# Appendix: Magnetic representation and basis vectors, from the little group to the pyrochlore lattice

**Conventions.** A space-group operation $g=\{R|t\}$ sends $r$ to $Rr+t$. Vectors $T$, $L$, $a$ are lattice translations. Magnetic moments are axial vectors, so $g$ turns a moment $M$ into $\det(R)\,RM$. A structure with propagation vector $k$ has the moment $M_j(L)=S_j\,e^{ik\cdot L}$ on atom $j$ of cell $L$, at $r_j+L$. The little group $G_k$ contains the operations for which $Rk$ equals $k$ up to a reciprocal-lattice vector. $G_0$ is a set of coset representatives of $G_k$ modulo translations, and $|G_0|$ is their number.

## Problem 1. How an operation acts on the amplitudes

**Find the matrix $\Gamma(g)$ that acts on the amplitudes $S_j$ when $g\in G_k$.**

**Solution.** The operation moves atom $j$ to an equivalent atom $j'$, possibly in another cell:

$$g\,r_j=r_{j'}+a_j(g).$$

The atom at $r_j+L$ therefore arrives in cell $L'=RL+a_j$ and carries the moment $\det(R)\,RS_j\,e^{ik\cdot L}$. Since $L=R^{-1}(L'-a_j)$ and $R$ is orthogonal,

$$k\cdot L=(Rk)\cdot(L'-a_j).$$

The vector $L'-a_j$ is a lattice vector and $Rk$ differs from $k$ by a reciprocal-lattice vector, so $e^{ik\cdot L}=e^{ik\cdot L'}e^{-ik\cdot a_j}$. The new amplitudes are

$$S'_{j'}=e^{-ik\cdot a_j(g)}\det(R)\,R\,S_j .$$

Thus $\Gamma(g)$ is a permutation of sites with phases, multiplied by the axial-vector matrix $\det(R)R$.

*Check of the phase.* Take sites at $z=0$ and $z=c/2$ on a screw axis, $g=\{2_z|c/2\}$ and $k$ along $z$. Site 1 goes to site 2 with $a_1=0$. Site 2 goes to site 1 with $a_2=c\hat z$. The site part of $\Gamma(g)$ is

$$\begin{pmatrix}0&e^{-ikc}\\1&0\end{pmatrix},$$

whose square is $e^{-ikc}$ times the unit matrix. This is the factor that the rule gives for the translation $g^2=\{1|c\hat z\}$.

## Problem 2. Character, multiplicity and projector

**Find the character of $\Gamma$, the number of times each irreducible representation $\nu$ occurs, and the operator that extracts its modes.**

**Solution.** A site contributes to the trace if it returns to itself up to a lattice vector. Hence

$$\chi_{\rm mag}(g)=\det(R)\,\mathrm{tr}(R)\sum_{j:\,j'=j}e^{-ik\cdot a_j(g)} .$$

A translation $\{1|T\}$ is represented by $e^{-ik\cdot T}$, so $\Gamma$ contains irreducible representations of $G_k$ with that same factor. Impose periodic boundary conditions compatible with $k$ on $N$ cells. The group then has $N|G_0|$ elements, and orthogonality of characters gives

$$n_\nu=\frac{1}{N|G_0|}\sum_{T}\sum_{g\in G_0}\chi_{\rm mag}(\{1|T\}g)\,\chi_\nu(\{1|T\}g)^* .$$

The factors $e^{-ik\cdot T}$ and $e^{+ik\cdot T}$ cancel, the sum over $T$ yields $N$, and

$$n_\nu=\frac{1}{|G_0|}\sum_{g\in G_0}\chi_{\rm mag}(g)\,\chi_\nu(g)^* .$$

Let $d_\nu$ be the dimension of $\nu$. In a basis where $\Gamma$ is a direct sum of unitary irreducible blocks $D_\mu$, the orthogonality theorem gives $\sum_{g\in G_0}\chi_\nu(g)^*D_\mu(g)=\delta_{\mu\nu}|G_0|/d_\nu$ times the unit matrix. Therefore

$$P^\nu=\frac{d_\nu}{|G_0|}\sum_{g\in G_0}\chi_\nu(g)^*\,\Gamma(g)$$

projects onto all modes of type $\nu$, a space of dimension $n_\nu d_\nu$.

## Problem 3. One-dimensional representations: the B site of Pbnm

**At $k=0$, sort the modes of the atoms 1 $(\tfrac12,0,0)$, 2 $(\tfrac12,0,\tfrac12)$, 3 $(0,\tfrac12,\tfrac12)$, 4 $(0,\tfrac12,0)$.**

**Solution.** Besides translations, the group is generated by inversion at the origin and the screw rotations

$$2_x:(x+\tfrac12,\,-y+\tfrac12,\,-z),\qquad 2_z:(-x,\,-y,\,z+\tfrac12).$$

Inversion returns every atom up to the lattice vector $-2r_j$ and leaves axial vectors unchanged, so $\Gamma$ of the inversion is the unit matrix. The rotation $2_x$ exchanges $1\leftrightarrow4$ and $2\leftrightarrow3$. The rotation $2_z$ exchanges $1\leftrightarrow2$ and $3\leftrightarrow4$. The sign patterns

$$F=(+,+,+,+),\quad G=(+,-,+,-),\quad C=(+,+,-,-),\quad A=(+,-,-,+)$$

are eigenvectors of both exchanges:

| | $F$ | $G$ | $C$ | $A$ | $M_x$ | $M_y$ | $M_z$ |
|---|---|---|---|---|---|---|---|
| $2_x$ | + | − | − | + | + | − | − |
| $2_z$ | + | − | + | − | − | − | + |

Multiplying the sign of a pattern by the sign of a component gives the eigenvalues of each mode. For example, $G_y$ has $(-)(-)=+$ under both rotations. The twelve modes fall into four sets:

| $(2_x,2_z)$ | modes |
|---|---|
| $(+,+)$ | $A_x,\ G_y,\ C_z$ |
| $(+,-)$ | $F_x,\ C_y,\ G_z$ |
| $(-,-)$ | $C_x,\ F_y,\ A_z$ |
| $(-,+)$ | $G_x,\ A_y,\ F_z$ |

Each of the four representations even under inversion occurs three times.

## Problem 4. Decomposition for the pyrochlore sites

**For space group $Fd\bar3m$ at $k=0$, decompose $\Gamma$ for the sites 16c and 16d.**

**Solution.** Put the origin at a centre of inversion on a 16c site. In units of the cubic lattice constant, the four 16c atoms of a primitive cell are

$$r_1=(0,0,0),\quad r_2=(0,\tfrac14,\tfrac14),\quad r_3=(\tfrac14,0,\tfrac14),\quad r_4=(\tfrac14,\tfrac14,0).$$

They form a tetrahedron with centre $q=(\tfrac18,\tfrac18,\tfrac18)$. Modulo translations, the operations are the 24 elements $\{R|q-Rq\}$ with $R$ in $T_d$, and their products with the inversion.

*16d is equivalent to 16c.* The 16d atoms lie at $r_j+s$ with $s=(\tfrac12,\tfrac12,\tfrac12)$. If $g r_j=r_{j'}+a_j$, then $g(r_j+s)=r_{j'}+s+a_j+(Rs-s)$. Every $R$ permutes the axes and changes signs, so $Rs-s$ has integer components and is a lattice vector. The permutation of sites is the same, and at $k=0$ so is $\Gamma$.

*Inversion.* Since $-r_j=r_j-2r_j$ and $2r_j$ is a lattice vector, inversion is represented by the unit matrix. All modes are even (label $g$), and the multiplicities follow from the 24 elements of $T_d$.

| $T_d$ | $E$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |
| returned sites | 4 | 1 | 0 | 0 | 2 |
| $\det(R)\,\mathrm{tr}(R)$ | 3 | 0 | −1 | 1 | −1 |
| $\chi_{\rm mag}$ | 12 | 0 | 0 | 0 | −2 |

The multiplicity formula gives

$$n_{A_1}=\frac{12-12}{24}=0,\quad n_{A_2}=\frac{12+12}{24}=1,\quad n_E=\frac{24}{24}=1,$$

$$n_{T_1}=\frac{36+12}{24}=2,\quad n_{T_2}=\frac{36-12}{24}=1 .$$

Hence

$$\Gamma=A_{2g}+E_g+2T_{1g}+T_{2g},$$

with total dimension $1+2+6+3=12$, as four moments require.

## Problem 5. Basis vectors of the pyrochlore modes

**Find the modes of each representation.**

**Solution.** Let $\hat u_j$ be the unit vector from the centre of the tetrahedron to site $j$:

$$\sqrt3\,\hat u_1=(-1,-1,-1),\ \ \sqrt3\,\hat u_2=(-1,1,1),\ \ \sqrt3\,\hat u_3=(1,-1,1),\ \ \sqrt3\,\hat u_4=(1,1,-1).$$

For $R$ in $T_d$, $R\hat u_j=\hat u_{j'}$.

**$A_{2g}$ by projection.** Start from the moment $\hat u_1$ on site 1 and zero elsewhere. Six operations carry site 1 to each site $j$, and each yields $\det(R)\hat u_j$. The character of $A_2$ is $\det(R)$, so every term enters with a plus sign. The projection is $\tfrac{6}{24}\hat u_j$ on each site. Normalised to unit moments, the mode is $S_j=\hat u_j$: all moments point out of this tetrahedron, or all into it after reversal.

**The other modes by covariance.** A family of modes with the transformation law of $\nu$ lies in the image of $P^\nu$. Once the family has dimension $n_\nu d_\nu$, it fills that image.

*$E_g$.* Set $S_j=Q\hat u_j$ with $Q$ diagonal and traceless. Then

$$\det(R)\,RQ\hat u_j=\det(R)\,(RQR^{-1})\,\hat u_{j'} .$$

The map $Q\to RQR^{-1}$ permutes the diagonal entries and has the characters $(2,-1,2,0,0)$ of $E$. The factor $\det(R)$ leaves these unchanged. Moreover $\hat u_j\cdot Q\hat u_j=\tfrac13\mathrm{tr}\,Q=0$, so the moments are perpendicular to the local axis $\hat u_j$.

*$T_{1g}$.* For an axial vector $b$, both $S_j=b$ and $S_j=3\hat u_j(\hat u_j\cdot b)-b$ transform with $b\to\det(R)Rb$, which has the characters of $T_1$. The two families are orthogonal because $\sum_j\hat u_j(\hat u_j\cdot b)=\tfrac43 b$. They supply all six dimensions.

*$T_{2g}$.* Set $S_j=\hat u_j\times p$. From $(R\hat u_j)\times(Rp)=\det(R)\,R(\hat u_j\times p)$ it follows that $p\to Rp$, with character $\mathrm{tr}(R)$, which is that of $T_2$.

Up to normalisation, the modes are:

| mode | site 1 | site 2 | site 3 | site 4 |
|---|---|---|---|---|
| $A_{2g}$ | $(-1,-1,-1)$ | $(-1,1,1)$ | $(1,-1,1)$ | $(1,1,-1)$ |
| $E_g$, $Q\propto(-1,-1,2)$ | $(1,1,-2)$ | $(1,-1,2)$ | $(-1,1,2)$ | $(-1,-1,-2)$ |
| $E_g$, $Q\propto(1,-1,0)$ | $(-1,1,0)$ | $(-1,-1,0)$ | $(1,1,0)$ | $(1,-1,0)$ |
| $T_{1g}$, uniform, $b\parallel z$ | $(0,0,1)$ | $(0,0,1)$ | $(0,0,1)$ | $(0,0,1)$ |
| $T_{1g}$, second, $b\parallel z$ | $(1,1,0)$ | $(-1,1,0)$ | $(1,-1,0)$ | $(-1,-1,0)$ |
| $T_{2g}$, $p\parallel z$ | $(-1,1,0)$ | $(1,1,0)$ | $(-1,-1,0)$ | $(1,-1,0)$ |

The remaining $T_{1g}$ and $T_{2g}$ modes follow from $b$ or $p$ along $x$ and $y$. The uniform mode belongs to $T_{1g}$, so $A_{2g}$, $E_g$ and $T_{2g}$ structures have no net moment.

## Problem 6. Models of Er₂Ti₂O₇ and Cd₂Os₂O₇

**Model Er₂Ti₂O₇ by classical unit spins on Er at 16d, and Cd₂Os₂O₇ by classical unit spins on Os at 16c. These site assignments are assumptions of the models. The energy is**

$$\mathcal E=\sum_{\langle ij\rangle}\left[J\,S_i\cdot S_j+D_{ij}\cdot(S_i\times S_j)\right]+K\sum_i(\hat u_i\cdot S_i)^2,\qquad D_{ij}=D\,\frac{\hat u_i\times\hat u_j}{|\hat u_i\times\hat u_j|},$$

**with nearest-neighbour bonds $\langle ij\rangle$. Find the energy per site of each $k=0$ mode and the lowest mode for (a) $J,D,K>0$ and (b) $J>0$, $D<0$, $K<0$.**

**Solution.** Each site belongs to two tetrahedra, which inversion at the site exchanges. At $k=0$ both have the same energy. The energy per site is thus half the bond energy of one tetrahedron plus the site average of the $K$ term. The energy is quadratic and invariant under $\Gamma$, so different representations do not mix. The two $T_{1g}$ families can mix with each other.

*Exchange.* For unit spins $\sum_{i<j}S_i\cdot S_j=\tfrac12\left(|\sum_jS_j|^2-4\right)$. This equals $6$ for the uniform mode and $-2$ for every other mode of the table. The contributions per site are $3J$ and $-J$.

*Antisymmetric exchange.* From $\hat u_i\cdot\hat u_j=-\tfrac13$ for $i\ne j$ one has $|\hat u_i\times\hat u_j|=2\sqrt2/3$. The contribution per site is $\frac{3D}{4\sqrt2}X$ with

$$X=\sum_{i<j}\left[(\hat u_i\cdot S_i)(\hat u_j\cdot S_j)-(\hat u_i\cdot S_j)(\hat u_j\cdot S_i)\right].$$

- $A_{2g}$: $X=6(1-\tfrac19)=\tfrac{16}{3}$.
- $E_g$: unit spins require $\mathrm{tr}\,Q^2=3$. For a pair $i\neq j$, the products of components of $\hat u_i$ and $\hat u_j$ are $+\tfrac13$ on one axis $\alpha$ and $-\tfrac13$ on the others, so $\hat u_i\cdot Q\hat u_j=\tfrac23Q_{\alpha\alpha}$. Each axis occurs for two pairs, and $X=-2\cdot\tfrac49\cdot3=-\tfrac83$.
- $T_{2g}$: with $S_j=\sqrt{3/2}\;\hat u_j\times\hat z$, $X=\tfrac32\sum_{i<j}[\hat z\cdot(\hat u_i\times\hat u_j)]^2$. Threefold rotations make the three axes equivalent in this sum, so it is $\tfrac13\cdot6\cdot\tfrac89=\tfrac{16}{9}$, and $X=\tfrac83$.
- $T_{1g}$: write $S_j=\cos\theta\,\hat z+\sin\theta\,w_j$, with $w_j=(3\hat u_j\beta_j-\hat z)/\sqrt2$ and $\beta_j=\hat u_j\cdot\hat z$. Then $\beta_j^2=\tfrac13$ and $\sum_{i<j}\beta_i\beta_j=-\tfrac23$. The uniform part alone gives $X=0$. The part $w$ alone gives $\sum_{i<j}(\beta_i\beta_j-\tfrac13)=-\tfrac83$. The coefficient of $\sin\theta\cos\theta$ is $\sum_{i<j}(6\beta_i\beta_j+\tfrac23)/\sqrt2=0$.

*Anisotropy.* The average of $(\hat u_j\cdot S_j)^2$ is $1$ for $A_{2g}$, $0$ for $E_g$ and $T_{2g}$, and $\tfrac13(\cos\theta+\sqrt2\sin\theta)^2$ for $T_{1g}$.

Collecting terms, the energies per site are

$$e_{A_2}=-J+2\sqrt2D+K,\qquad e_E=-J-\sqrt2D,\qquad e_{T_2}=-J+\sqrt2D,$$

and those of $T_{1g}$ are the eigenvalues of

$$\begin{pmatrix}3J+\tfrac K3&\tfrac{\sqrt2K}{3}\\ \tfrac{\sqrt2K}{3}&-J-\sqrt2D+\tfrac{2K}{3}\end{pmatrix}.$$

**Case (a).** Here $e_{T_2}-e_E=2\sqrt2D>0$ and $e_{A_2}-e_E=3\sqrt2D+K>0$. Subtracting $e_E$ from the diagonal of the $T_{1g}$ matrix leaves positive diagonal entries and the determinant $\tfrac{2K}{3}(4J+\sqrt2D)>0$, so both eigenvalues lie above $e_E$. The lowest mode is $E_g$.

**Case (b).** With $\delta=-D>0$ and $\kappa=-K>0$, $e_E-e_{A_2}=3\sqrt2\delta+\kappa>0$ and $e_{T_2}-e_{A_2}=\sqrt2\delta+\kappa>0$. Subtracting $e_{A_2}$ from the $T_{1g}$ matrix leaves positive diagonal entries and the determinant

$$(4J+2\sqrt2\delta)\left(3\sqrt2\delta+\tfrac\kappa3\right)+2\sqrt2\,\kappa\delta>0 .$$

The lowest mode is $A_{2g}$.

*Numbers.* The Er model takes the assumed values $J=$ 0.1 meV, $D=$ 0.02 meV, $K=$ 0.5 meV. The Os model takes the assumed values $J=$ 5 meV, $D=$ −1 meV, $K=$ −2 meV.

| mode | Er model, meV per site | Os model, meV per site |
|---|---|---|
| $A_{2g}$ | 0.457 | −9.83 |
| $E_g$ | −0.128 | −3.59 |
| $T_{2g}$ | −0.0717 | −6.41 |
| $T_{1g}$, lower | 0.0663 | −4.97 |
| $T_{1g}$, upper | 0.605 | 14.4 |

*Ground states.* Assign half of each $K$ term to each of the two tetrahedra of a site. The total energy is then a sum over tetrahedra, and each term is bounded below by its lowest eigenvalue. The $k=0$ mode reaches this bound on all tetrahedra at once, so it is a ground state of the whole lattice model.

For the Er model these states are

$$S_j=Q_\varphi\hat u_j,\qquad Q_\varphi=\frac{\cos\varphi}{\sqrt2}\,\mathrm{diag}(-1,-1,2)+\sqrt{\tfrac32}\,\sin\varphi\;\mathrm{diag}(1,-1,0).$$

Since $\mathrm{tr}\,Q_\varphi^2=3$ for every $\varphi$, all spins keep unit length and the energy does not depend on $\varphi$. For the Os model the states are $S_j=\hat u_j$ and $S_j=-\hat u_j$, in which the spins of each tetrahedron point all out or all in.

The lowest curve changes twice as $D$ increases, from $A_{2g}$ to $T_{2g}$ at $D=-K/\sqrt2=$ −0.354 meV and from $T_{2g}$ to $E_g$ at $D=0$. The energies per site are plotted against $D$ with $J=$ 0.1 meV and $K=$ 0.5 meV held at the values of the Er model. That model, with $D=$ 0.02 meV, lies just on the $E_g$ side of the second crossing.

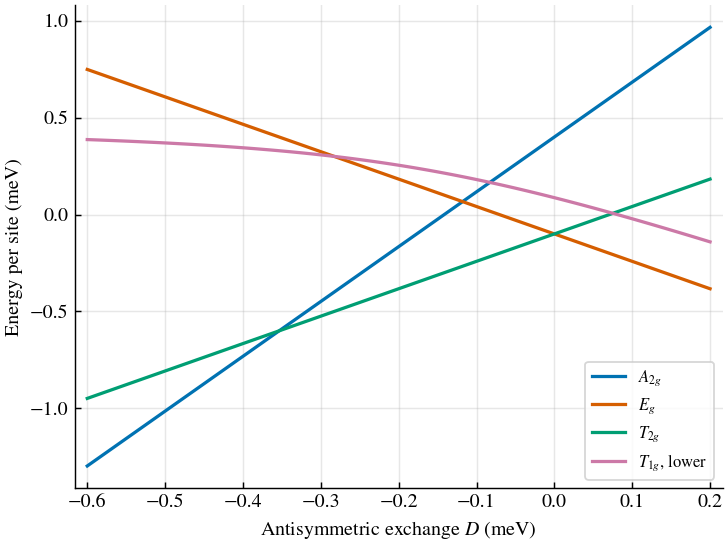

